Dear colleague,

Take two identical electron traps in a model gate oxide, so far apart that neither feels the other, and let them share one electron equally. Each trap then holds half an electron. Moving the whole electron onto one trap should cost nothing, yet an approximate density functional whose energy curves upward with occupation favours the half-and-half state. The quadratic term of DFT+U cancels that preference. I derive this in two ways, first from the curvature of the energy and then from the statistics of electron counting.

CONVENTIONS AND RESULT

The ions are held fixed. Each trap has one localised level, made of a spin-up and a spin-down orbital. The spin-up orbital fills first, then the spin-down orbital. The electron number on a trap is n = N + w, where N is an integer and w, between 0 and 1, is the occupation of the orbital being filled. For a trap, N is 0 or 1.

E_DFT(n) is the lowest energy that the approximate functional gives when the orbital occupations are fixed at these values. I write E_N for its value at integer N. Its curvature is

   Uc = d²E_DFT/dn²,

taken as constant and positive. Occupations are pure numbers, so Uc is an energy.

The DFT+U term considered here is (U/2) Σ f(1−f), summed over the two orbitals with occupations f. An empty or a full orbital contributes zero, which leaves (U/2) w(1−w). At fixed occupations this term shifts every trial state by the same amount. The minimising state is therefore unchanged, and the corrected energy is

   E_U(N+w) = E_DFT(N+w) + (U/2) w(1−w).   (1)

The chord joining neighbouring integer energies is

   L(w) = (1−w) E_N + w E_{N+1}.   (2)

The result has four parts.

(a) The uncorrected energy lies (Uc/2) w(1−w) below the chord.
(b) The corrected energy is a straight line between integers if U = Uc, and for no other U.
(c) The energies at integers do not change, whatever U is.
(d) If E_DFT is one smooth parabola through the integer N, the slope of E_U jumps by U there.

FIRST DERIVATION: INTEGRATING THE CURVATURE

Define the departure of the uncorrected energy from its chord,

   D(w) = E_DFT(N+w) − L(w).

The chord is linear in w and has no second derivative, so D″(w) = Uc. The chord meets the energy at both ends, so D(0) = D(1) = 0. These three conditions determine D. One integration gives

   D′(w) = Uc w + c,

and a second gives

   D(w) = (Uc/2) w² + c w + c₀.

The condition at w = 0 sets c₀ = 0. The condition at w = 1 sets c = −Uc/2. Hence

   D(w) = −(Uc/2) w(1−w).   (3)

This is part (a). The departure is deepest at w = 1/2, where it equals −Uc/8.

Now look for a correction g(w) without presupposing its form. It must leave both integer energies alone, so g(0) = g(1) = 0. It must also make the sum E_DFT + g straight, so g″ = −Uc. The function −D(w) meets all these demands. If a second function met them too, the difference of the two would have zero second derivative and would vanish at both ends. A straight line that vanishes at two points is zero everywhere, so the correction is unique:

   g(w) = (Uc/2) w(1−w).

The quadratic form thus follows from constant curvature and fixed end points.

For a general strength U, equations (1) and (3) give

   E_U(N+w) = L(w) + ((U−Uc)/2) w(1−w).   (4)

The second derivative of the right-hand side is Uc − U. It vanishes if U = Uc and for no other value, which is part (b). The factor w(1−w) vanishes at w = 0 and at w = 1, which is part (c).

For the slope jump, differentiate (4):

   dE_U/dw = E_{N+1} − E_N + ((U−Uc)/2)(1−2w).

Just above the integer N, where w tends to 0, the slope is

   s₊ = E_{N+1} − E_N + (U−Uc)/2.

Just below it, we are at the upper end of the segment from N−1 to N. There w tends to 1, and the slope is

   s₋ = E_N − E_{N−1} − (U−Uc)/2.

Subtracting,

   s₊ − s₋ = (E_{N+1} − 2E_N + E_{N−1}) + U − Uc.   (5)

The premise of part (d) fixes the bracket. With U = 0 the energy is the smooth parabola itself, whose slope does not jump, so the left-hand side of (5) is zero and the bracket equals Uc. Inserting this value for any U gives

   s₊ − s₋ = U.

This is part (d). At U = Uc the jump also equals E_{N+1} − 2E_N + E_{N−1}. That is the energy to remove an electron from a trap with N electrons, E_{N−1} − E_N, minus the energy released on adding one, E_N − E_{N+1}. The corrected slope then carries the trap's charge gap.

SECOND DERIVATION: COUNTING ELECTRONS

This route starts from the quantum state of the two distant traps, A and B. Let N̂ be the operator that counts the electrons on A, and M̂ the one that counts them on B. With no coupling between the traps, I take the Hamiltonian of the pair to be

   Ĥ = F(N̂) + F(M̂),   F(n) = α + βn + (Uc/2) n².

Here α and β are constants, and F(N) = E_N at the integers. The approximate functional sees the average number on each trap and returns F at that average:

   E_DFT(⟨N̂⟩) = F(⟨N̂⟩).

Quantum mechanics instead asks for the average of F over the numbers that a count can return. The constant and linear terms of F agree in the two procedures. The quadratic term leaves

   ⟨F(N̂)⟩ − F(⟨N̂⟩) = (Uc/2)(⟨N̂²⟩ − ⟨N̂⟩²) = (Uc/2) Var(N̂).   (6)

The functional therefore misses an energy proportional to the variance of the electron number.

Let the pair hold 2N+1 electrons in the state

   |Ψ⟩ = √w |N+1, N⟩ + √(1−w) |N, N+1⟩,

where the first entry is the number on A. A count on A returns N+1 with probability w and N with probability 1−w. The mean is N + w, and the variance is

   Var(N̂) = w(1−w)² + (1−w)w² = w(1−w).   (7)

No other distribution over integers with this mean has a smaller variance. To see this, set y = N̂ − N and use the identity

   (y−w)² = y(y−1) + (1−2w)y + w².

Since ⟨y⟩ = w, averaging gives

   Var(N̂) = ⟨y(y−1)⟩ + w(1−w).

For integer y the product y(y−1) is never negative, and it vanishes for y = 0 and y = 1. With Uc positive, equation (6) then says that the lowest mean energy on A at mean number N + w comes from mixing the two neighbouring integers.

Over these two outcomes the average of F is

   ⟨F(N̂)⟩ = (1−w) E_N + w E_{N+1} = L(w).

The straight line is here a consequence of whole-electron counting. Combining it with (6) and (7),

   F(N+w) = L(w) − (Uc/2) w(1−w),

which is part (a).

The DFT+U term (U/2) w(1−w) is U/2 times the variance in (7). Adding it gives

   E_U(N+w) = L(w) − ((Uc−U)/2) Var(N̂).

If U = Uc, the missing variance energy is restored in full and the line L(w) remains. Conversely, the midpoint of a straight line equals the average of its ends. At w = 1/2 the corrected energy differs from that average by (U−Uc)/8, so straightness requires U = Uc. This is part (b). At integer occupation the number is sharp and its variance is zero, which is part (c).

For part (d), start with N electrons on each trap and transfer a small average amount δ from B to A. The state

   √(1−δ) |N, N⟩ + √δ |N+1, N−1⟩

has this average, and the number variance on each trap is δ(1−δ). The corrected energy changes by

   F(N+δ) + F(N−δ) − 2F(N) + 2(U/2) δ(1−δ) = Uc δ² + U δ(1−δ).

Divide by δ. The left-hand side becomes the slope of the secant above N minus the slope of the secant below N. The right-hand side becomes

   U + (Uc−U) δ.

As δ tends to 0, the difference of slopes tends to U, which is part (d). At U = Uc the transfer costs Uc δ for every δ between 0 and 1, so the cost is proportional to the average charge moved.

THE SHARED ELECTRON IN NUMBERS

Return to one electron on two traps, so that N = 0. Let the first electron be bound by an assumed b = 3 eV, and let the curvature be an assumed Uc = 2 eV. With the empty trap as energy zero, the model parabola is

   E_DFT(n) = −b n + (Uc/2) n(n−1),   0 ≤ n ≤ 2.

For one trap, the energies without correction and with U = Uc are:

   w = 0:     uncorrected 0 eV;  corrected 0 eV
   w = 1/4:   uncorrected -0.9375 eV;  corrected -0.7500 eV
   w = 1/2:   uncorrected -1.7500 eV;  corrected -1.5000 eV
   w = 3/4:   uncorrected -2.4375 eV;  corrected -2.2500 eV
   w = 1:     uncorrected -3.0000 eV;  corrected -3.0000 eV

The corrected values fall by equal steps, as a straight line must.

For the pair, put w electrons on A and 1−w on B. Both traps have the same product w(1−w), so adding their energies from (4) gives

   E_pair(w) = E₀ + E₁ + (U−Uc) w(1−w).   (8)

Without correction, the half-and-half state has the energy −3.50 eV, while the electron on one trap has −3 eV. The false gain from sharing is Uc/4 = 0.500 eV. In the two-trap Hamiltonian both arrangements have the energy E₀ + E₁, because each count finds one trap empty and the other filled.

Equation (8) also shows what a wrong U does. With an assumed U = 1.5 eV, below Uc, the half-and-half state stays lower by 0.125 eV. With an assumed U = 3 eV, above Uc, it lies higher by 0.250 eV, and the electron settles on one trap. At U = Uc the energy is the same for every w. The correction then removes the false preference for sharing without creating one for localisation.

Only the curve for U = Uc is level; those for smaller U sag in the middle, and the one for larger U arches upward. Plotted is the pair energy (8) against w for U = 0, 1.5 eV, Uc and 3 eV, with b = 3 eV and Uc = 2 eV held fixed. All four curves meet at w = 0 and w = 1, where one trap holds the whole electron.

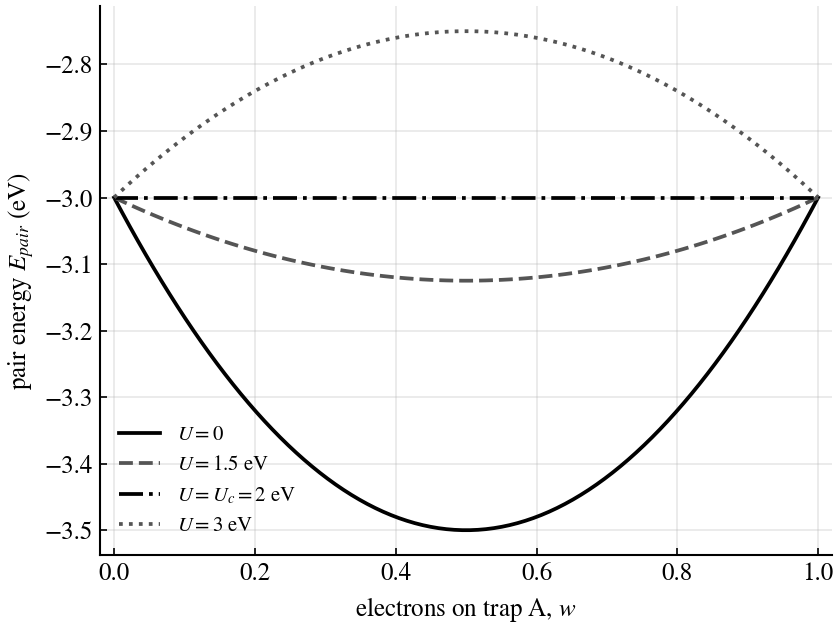

The slope jump appears at n = 1. The uncorrected slope there is −b + Uc/2 = −2 eV on both sides. With U = Uc, the slope is −b = −3 eV below n = 1 and −b + Uc = −1 eV above it. The jump is 2 eV, equal to U.

Three energies of one trap suffice to find the required U within the parabolic premise. Equation (3) at w = 1/2 gives

   Uc = 4 [E_N + E_{N+1} − 2E_DFT(N+1/2)].

For the model values this returns 2 eV, the curvature that was put in.

WHAT EACH ROUTE ASSUMES

Both routes assume fixed ions, a definite order of orbital filling, an energy quadratic in the occupation, and a U that does not depend on the occupation.

The first route needs a constant curvature between neighbouring integers and an energy that is continuous at them. It takes the straight line as a requirement and finds the correction that meets it. It uses no second trap, no wavefunction and no probabilities. Parts (a) to (c) need information from a single segment, and their algebra holds for either sign of Uc; for negative Uc the parabola lies above its chord. Part (d) needs two adjoining segments that belong to one smooth parabola. If the uncorrected slope already jumped by J at N, the corrected jump would be J + U, because the slope of the added term changes from −U/2 to +U/2 there. If the curvature varied with w, the corrected curvature would be Uc(w) − U, and no constant U could make it vanish throughout the segment.

The second route needs traps without mutual coupling, a local energy that depends on the electron number alone, and a functional that inserts the average number into the same quadratic F. It needs positive Uc for the step that selects neighbouring integers as the lowest-energy mixture. In return, it derives the straight line from whole-electron counting and identifies the missing energy as Uc/2 times the number variance. Because one function F covers all the integers involved, the smoothness required for part (d) is already built into its premises.

The two routes meet in the product w(1−w). In the first it is the shape of constant curvature pinned at two ends; in the second it is the variance of a count with two neighbouring outcomes.